# Silane depletion and flow-limited growth in a stirred PECVD reactor

## Statement

A silane-hydrogen plasma deposits silicon in a reactor of volume $V$. The feed brings $\Phi$ molecules per second in total. Of these, $F$ are SiH$_4$ and $\Phi-F$ are H$_2$, so the silane fraction of the feed is $x=F/\Phi$. The reactor holds

$$N=\frac{pV}{k_\mathrm{B}T}$$

gas molecules at pressure $p$ and gas temperature $T$. Define the residence time $\tau$ and the dissociation number $a$ by

$$\tau=\frac{N}{\Phi},\qquad a=k\,n_e\,\tau ,$$

where $k$ is the rate coefficient for dissociation of silane by electron impact and $n_e$ is the electron density. The depleted fraction $D$ is the share of the fed silane that does not leave the reactor as silane.

**Result.** For a dilute feed, $x\to0$, the depleted fraction tends to

$$D_0=\frac{k\,n_e\,\tau}{1+k\,n_e\,\tau}. \tag{1}$$

The corresponding growth rate, as film thickness per unit time averaged over the deposition area $A$, is

$$R_0=\frac{F\,D_0\,w}{A}, \tag{2}$$

where $w$ is the film volume added per deposited silane molecule. At fixed $F$, $w$ and $A$ it rises with $k n_e\tau$ towards the flow-limited value

$$R_\mathrm{flow}=\frac{F\,w}{A}. \tag{3}$$

At a finite silane fraction $x$, equation (2) overestimates the growth rate $R$ of the same model, and the error is bounded by

$$0\le\frac{R_0-R}{R_0}\le\frac{x}{4}. \tag{4}$$

## Premises

1. **Stirring.** The gas composition is the same everywhere in $V$, and the outflow has this composition. Pressure and gas temperature are uniform and constant, and the gas is ideal.
2. **Dissociation.** Silane is lost from the gas by electron impact and by no other reaction. The loss per unit volume is $k n_e$ times the silane density. If $k n_e$ varies in space, the symbol denotes its volume average; this suffices because the silane density is uniform.
3. **Complete deposition.** Every silicon-bearing fragment ends in the film. None is pumped away, and none turns back into silane. All hydrogen returns to the gas as H$_2$, so the net reaction is
$$\mathrm{SiH_4\;\longrightarrow\;Si\,(film)+2\,H_2}.$$
4. **Gas count.** Radicals, atoms and charged particles are left out of the molecule count $N$.
5. **Steady state.** The numbers of silane and hydrogen molecules in the reactor are constant in time.
6. **Area.** $A$ includes every surface that receives film, whether substrate, counter-electrode or wall.

## Proof

**Step 1: the outflow.** By the definition of $D$, silane leaves at the rate $F(1-D)$ and is converted at the rate $FD$. Each conversion releases two hydrogen molecules, so hydrogen leaves at the rate $\Phi-F+2FD$. The total outflow is the sum

$$F(1-D)+\Phi-F+2FD=\Phi+FD=\Phi(1+xD).$$

**Step 2: the silane in the plasma.** Because the outflow has the composition of the reactor, the silane fraction in the plasma is

$$y=\frac{F(1-D)}{\Phi(1+xD)}=\frac{x(1-D)}{1+xD}. \tag{5}$$

The reactor therefore holds $Ny$ silane molecules.

**Step 3: the balance.** Electron impact converts $k n_e N y$ silane molecules per second. In steady state this equals $FD$:

$$k n_e N\,\frac{x(1-D)}{1+xD}=FD .$$

Division by $F=x\Phi$ and use of $a=k n_e N/\Phi$ give

$$a(1-D)=D(1+xD), \tag{6}$$

or, with all terms on one side,

$$xD^2+(1+a)D-a=0. \tag{7}$$

**Step 4: the root.** For $x>0$ and $a>0$ the product of the two roots is $-a/x<0$, so one root is positive. The left side of (7) equals $-a<0$ at $D=0$ and $1+x>0$ at $D=1$. The positive root thus lies between 0 and 1, as a depleted fraction must. The quadratic formula, multiplied above and below by the conjugate of its numerator, gives

$$D=\frac{2a}{1+a+\sqrt{(1+a)^2+4xa}}. \tag{8}$$

As $x\to0$ the square root tends to $1+a$, and $D$ tends to $a/(1+a)$. This is (1).

**Step 5: the error of the dilute form.** Division of (7) by $1+a$ gives

$$D_0-D=\frac{xD^2}{1+a}=x\,D^2(1-D_0),$$

since $1-D_0=1/(1+a)$. The right side is not negative, hence $D\le D_0$. Replacing $D^2$ by the larger $D_0^2$ and dividing by $D_0$ yields

$$0\le\frac{D_0-D}{D_0}\le x\,D_0(1-D_0)\le\frac{x}{4},$$

because the product $D_0(1-D_0)$ has its maximum, $1/4$, at $D_0=1/2$.

**Step 6: the growth rate.** By premise 3, $FD$ silane molecules per second end in the film. They add the volume $FDw$ per second, which spread over $A$ gives the average growth rate

$$R=\frac{FDw}{A}.$$

Putting $D_0$ for $D$ gives (2). Since $R$ and $R_0$ differ by the factor $D/D_0$ alone, the bound of step 5 is the bound (4).

**Step 7: the ceiling.** Differentiating (7) with respect to $a$ at fixed $x$ gives

$$(2xD+1+a)\frac{dD}{da}=1-D>0,$$

so $D$ rises steadily with $a$. From (6) and $D<1$,

$$1-D=\frac{D(1+xD)}{a}<\frac{1+x}{a},$$

which vanishes as $a\to\infty$. The growth rate therefore approaches $Fw/A$ from below. The ceiling (3) holds for every $x$, while the approach to it depends on $x$ through (8). $\square$

## The same result from residence times

In the dilute limit the outflow is $\Phi$, and stirring gives each molecule the same chance $\Phi/N=1/\tau$ per unit time of being carried out. Without dissociation, its stay $s$ would have the probability density $e^{-s/\tau}/\tau$. During a stay of length $s$ the molecule is dissociated with probability $1-e^{-k n_e s}$. The average over all stays is

$$D_0=\int_0^\infty\frac{e^{-s/\tau}}{\tau}\left(1-e^{-k n_e s}\right)ds
=1-\frac{1}{1+k n_e\tau}=\frac{k n_e\tau}{1+k n_e\tau},$$

in agreement with (1). The depleted fraction is the probability that dissociation, at the rate $k n_e$, comes before removal, at the rate $1/\tau$.

## Consequences for the choice of flow and power

Let $x$, $N$ and $k$ be fixed. With $F=x\Phi$ and $Fa=k n_e xN$, the reciprocal of (2) splits into two terms:

$$\frac{1}{R_0}=\frac{A}{wF}+\frac{A}{w\,k n_e\,xN}. \tag{9}$$

The first term belongs to the silane supply and the second to dissociation in the plasma. Their ratio, first to second, is $a$. For $a>1$ the supply term is the larger one, and for $a<1$ the dissociation term is.

Equation (9) also shows a second ceiling. If the total flow is raised at fixed composition and fixed $n_e$, the supply term vanishes and $R_0$ tends to $w k n_e xN/A$. This limit is independent of the total flow.

The response to small changes follows from the equivalent form

$$R_0=\frac{w x}{A}\,\frac{\Phi\,k n_e N}{\Phi+k n_e N}.$$

Logarithmic differentiation gives

$$\frac{\partial\ln R_0}{\partial\ln\Phi}=D_0,\qquad
\frac{\partial\ln R_0}{\partial\ln n_e}=1-D_0, \tag{10}$$

where the first derivative is taken at fixed $n_e$ and the second at fixed $\Phi$. The two exponents add to one. At high depletion the growth rate follows the flow; at low depletion it follows the electron density.

## Numerical illustration

A model reactor has two square electrodes facing each other across a gap closed by side walls. Film grows on all six inner faces. The operating conditions are given; the rate coefficient, electron density and film volume per molecule are assumed parameters of the model.

| Quantity | Value | Status |
|---|---|---|
| Pressure $p$ | 5 mbar | given |
| Gas temperature $T$ | 500 K | given |
| Electrode side $L$ | 30 cm | given |
| Gap $d$ | 1 cm | given |
| Total feed $\Phi$ | 2 × 10²⁰ s⁻¹ | given |
| Silane feed $F$ | 4 × 10¹⁸ s⁻¹ | given |
| Rate coefficient $k$ | 5 × 10⁻¹⁰ cm³ s⁻¹ | assumed |
| Electron density $n_e$ | 10¹⁰ cm⁻³ | assumed |
| Film volume per molecule $w$ | 0.02 nm³ | assumed |

**Geometry and residence time.** The volume is $V=L^2d=$ 900 cm³, and the deposition area is $A=2L^2+4Ld=$ 1920 cm². The reactor holds $N=$ 6.52 × 10¹⁹ molecules, so $\tau=$ 0.326 s.

**Depletion.** The dissociation number is $a=$ 1.63, and (1) gives $D_0=$ 0.620. More than half of the fed silane becomes film. The feed contains 2 % silane, but by (5) and (8) the plasma contains 0.757 %.

**Growth rate.** Equation (2) gives $R_0=$ 0.258 nm/s, against a flow-limited value of 0.417 nm/s. With the finite silane fraction, (8) gives $D=$ 0.617. The dilute form is thus too high by 0.47 % of $R_0$, within the bound $x/4$ of 0.50 %.

**Flow or power.** Doubling $n_e$ at fixed feed multiplies $R_0$ by 1.23. Doubling both gas flows at fixed $n_e$ and pressure multiplies it by 1.45. The second factor is the larger, in accordance with $a>1$: in this model reactor the silane supply is the stronger limit on growth.

The growth rate $R_0$ is plotted against the electron density $n_e$, together with its two ceilings from (9), for a total feed of 2 × 10²⁰ s⁻¹, a silane feed of 4 × 10¹⁸ s⁻¹ and the other values of the table. At low $n_e$ it follows the dissociation limit, and at high $n_e$ it levels off towards the flow-limited value. The two limits cross at $a=1$, where $R_0$ is half of either.

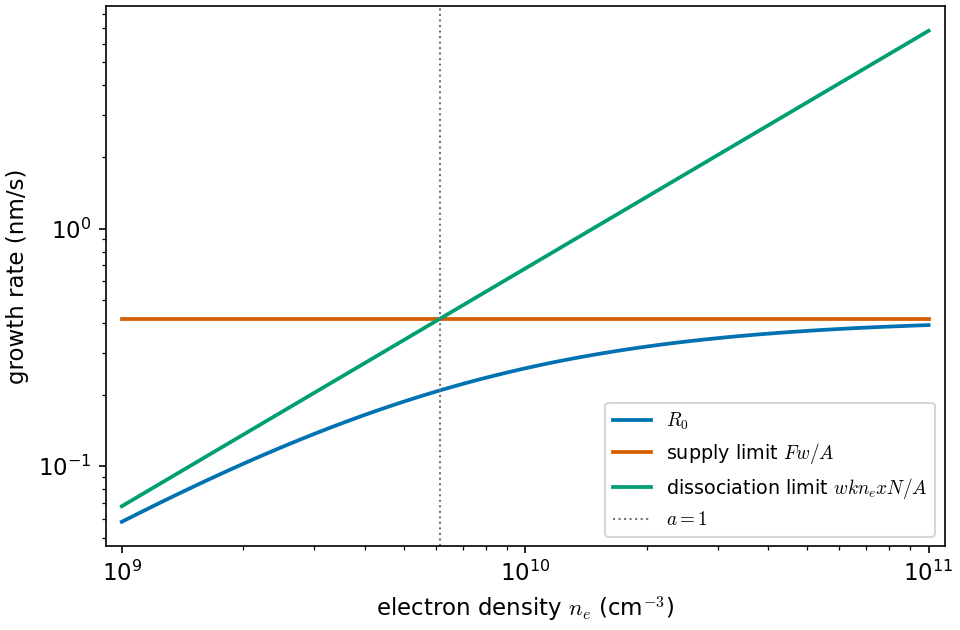

